\section*{How does the largest non-printing assist bar respond to NA, dose, tilt and bar transmission?}

\textbf{Question.} I am placing a long, isolated opaque assist bar in a clear field for i-line exposure of positive resist, with $\lambda=365$ nm and $\mathrm{NA}=0.60$. The bar prints if the intensity anywhere falls below $I_t=0.40$ of the clear-field value. The pupil is slit-like. How does the largest safe width $w$ change if I make one of these changes at a time?
\begin{itemize}
\item[(a)] Raise NA to 0.70.
\item[(b)] Multiply the exposure dose by 1.2, with the same resist.
\item[(c)] Tilt the illumination from the axis to $\sigma=0.8$, where $\sigma\,\mathrm{NA}$ is the sine of the incidence angle in image space.
\item[(d)] Replace the opaque bar by one that transmits a fraction $T=0.06$ of the intensity with a phase shift of $\pi$.
\end{itemize}

\textbf{Answer.} Safe width grows with dose, shrinks with NA and with phase-shifted transmission, and does not depend on tilt at leading order.

\subsection*{The rule}

Take a thin mask, scalar imaging, perfect focus and no aberrations. Measure widths at wafer scale. The pupil passes spatial frequencies $|f|\le \mathrm{NA}/\lambda$ with unit transmission, so its amplitude response is
\begin{equation}
h(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}e^{2\pi i f x}\,df=\frac{\sin(2\pi\,\mathrm{NA}\,x/\lambda)}{\pi x}.
\end{equation}
A plane wave with $|\sigma|<1$ passes the pupil and gives a clear field of unit intensity. The bar removes part of it. With the phase of the clear field divided out, the image amplitude is
\begin{equation}
A(x)=1-\int_{-w/2}^{w/2}h(x-x')\,e^{-2\pi i\sigma\mathrm{NA}(x-x')/\lambda}\,dx'.
\end{equation}
Since $|h|\le h(0)=2\,\mathrm{NA}/\lambda$, the integral has magnitude at most $u=2\,\mathrm{NA}\,w/\lambda$. Hence, for $u\le1$,
\begin{equation}
|A(x)|^2\ge(1-u)^2
\end{equation}
at every point and for every in-pupil tilt. For a narrow bar the centre reaches this bound to first order in $u$. The bar therefore stays above threshold if
\begin{equation}
w<w_0=\frac{\lambda}{2\,\mathrm{NA}}\left(1-\sqrt{I_t}\right).
\end{equation}
This is a guaranteed safe width, and it is the largest one at leading order. Here $w_0=111.8$ nm.

\subsection*{Prediction by reasoning}

\textbf{(a) Higher NA: narrower.} The response $h$ is taller at its centre, so the same bar removes more amplitude there. Because $w_0\propto1/\mathrm{NA}$, a small change gives $\delta w/w=-\delta\mathrm{NA}/\mathrm{NA}$.

\textbf{(b) Higher dose: wider.} The resist needs a fixed local dose, so the relative threshold falls to $I_t/1.2$ and a darker image is tolerated. Differentiating $w_0$ gives, for a small relative dose change $\delta D/D$,
\begin{equation}
\frac{\delta w}{w}=\frac{\sqrt{I_t}}{2(1-\sqrt{I_t})}\,\frac{\delta D}{D}.
\end{equation}

\textbf{(c) Tilt: no first-order effect, then slightly wider.} At the centre, tilt multiplies the positive $h(x')$ under the bar by $\cos(2\pi\sigma\mathrm{NA}\,x'/\lambda)\le1$. Less amplitude is removed, and the centre brightens. With $\mathrm{Si}(z)=\int_0^z(\sin t/t)\,dt$, the removed amplitude is
\begin{align}
C(u,\sigma)&=\frac1\pi\left[\mathrm{Si}\!\left(\frac{\pi u(1+\sigma)}2\right)+\mathrm{Si}\!\left(\frac{\pi u(1-\sigma)}2\right)\right]\\
&=u-\frac{\pi^2u^3}{72}(1+3\sigma^2)+O(u^5).
\end{align}
Setting $C=1-\sqrt{I_t}$ and comparing with $\sigma=0$ gives the leading shift
\begin{equation}
\frac{\delta w}{w}=\frac{\pi^2}{24}\left(1-\sqrt{I_t}\right)^2\sigma^2.
\end{equation}

\textbf{(d) Phase-shifted transmission: narrower.} The bar now adds light of opposite sign. The missing amplitude grows from 1 to $1+\sqrt T$, so $w_0$ is divided by $1+\sqrt T$. For small $\sqrt T$ this means $\delta w/w=-\sqrt T$.

\subsection*{Calculation}

For (a), (b) and (d) I put the full changes into the rule for $w_0$, with the divisor $1+\sqrt T$ in (d). For (c) that rule gives no change, so I solve $C(u,\sigma)=1-\sqrt{I_t}$ for its first root at both tilts. Those two widths are where the \emph{centre} reaches threshold.

The intensity at the centre of the opaque bar, relative to the clear field, is plotted against $w$ for $\sigma=0$ and $\sigma=0.8$, together with the lower bound $(1-u)^2$, at fixed $\lambda=365$ nm and $\mathrm{NA}=0.60$. The three curves merge for narrow bars and separate as the bar widens. The bound meets the threshold $I_t=0.40$ first, at $w_0$, followed by the on-axis centre and then the tilted one.

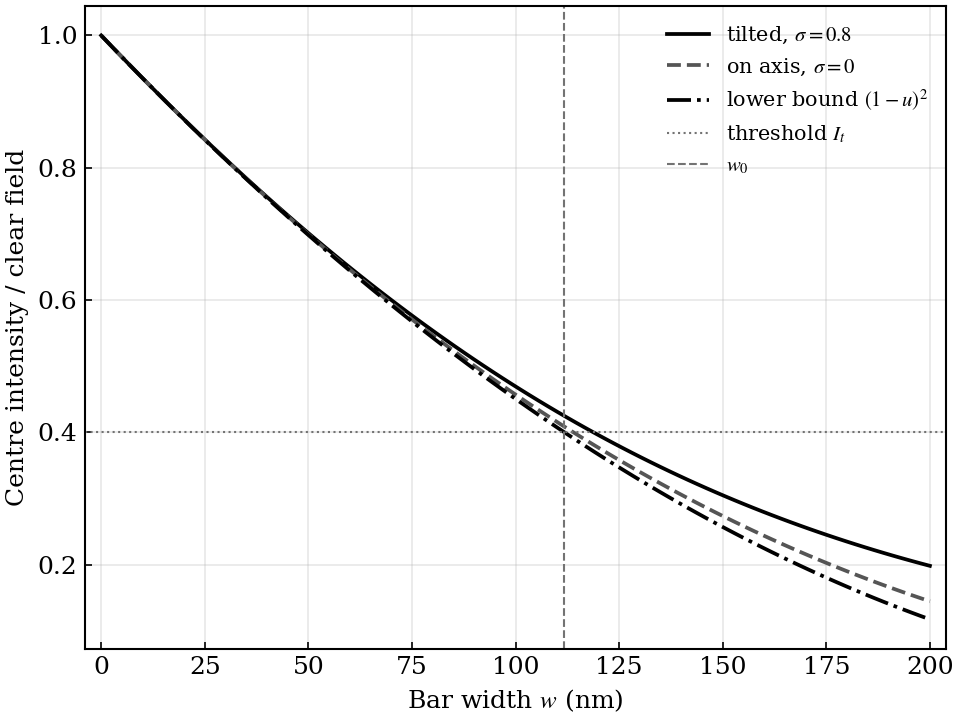

\begin{center}
\begin{tabular}{lrrrr}
Change & Estimate (\%) & Before (nm) & After (nm) & Calculated (\%)\\
\hline
(a) NA & $-16.7$ & 111.8 & 95.8 & $-14.3$\\
(b) dose & $+17.2$ & 111.8 & 128.6 & $+15.0$\\
(c) tilt & $+3.6$ & 114.0 & 118.8 & $+4.2$\\
(d) transmission & $-24.5$ & 111.8 & 89.8 & $-19.7$
\end{tabular}
\end{center}

All four signs agree with the reasoning. The estimates differ from the calculated changes because they keep only the leading term of each finite change.

For a design that must hold at every in-pupil tilt, use $w_0$ and not the larger widths in row (c). The bound also covers an incoherent mixture of such tilts: each one contributes at least $(1-u)^2$ of its own clear-field intensity, and so does their sum.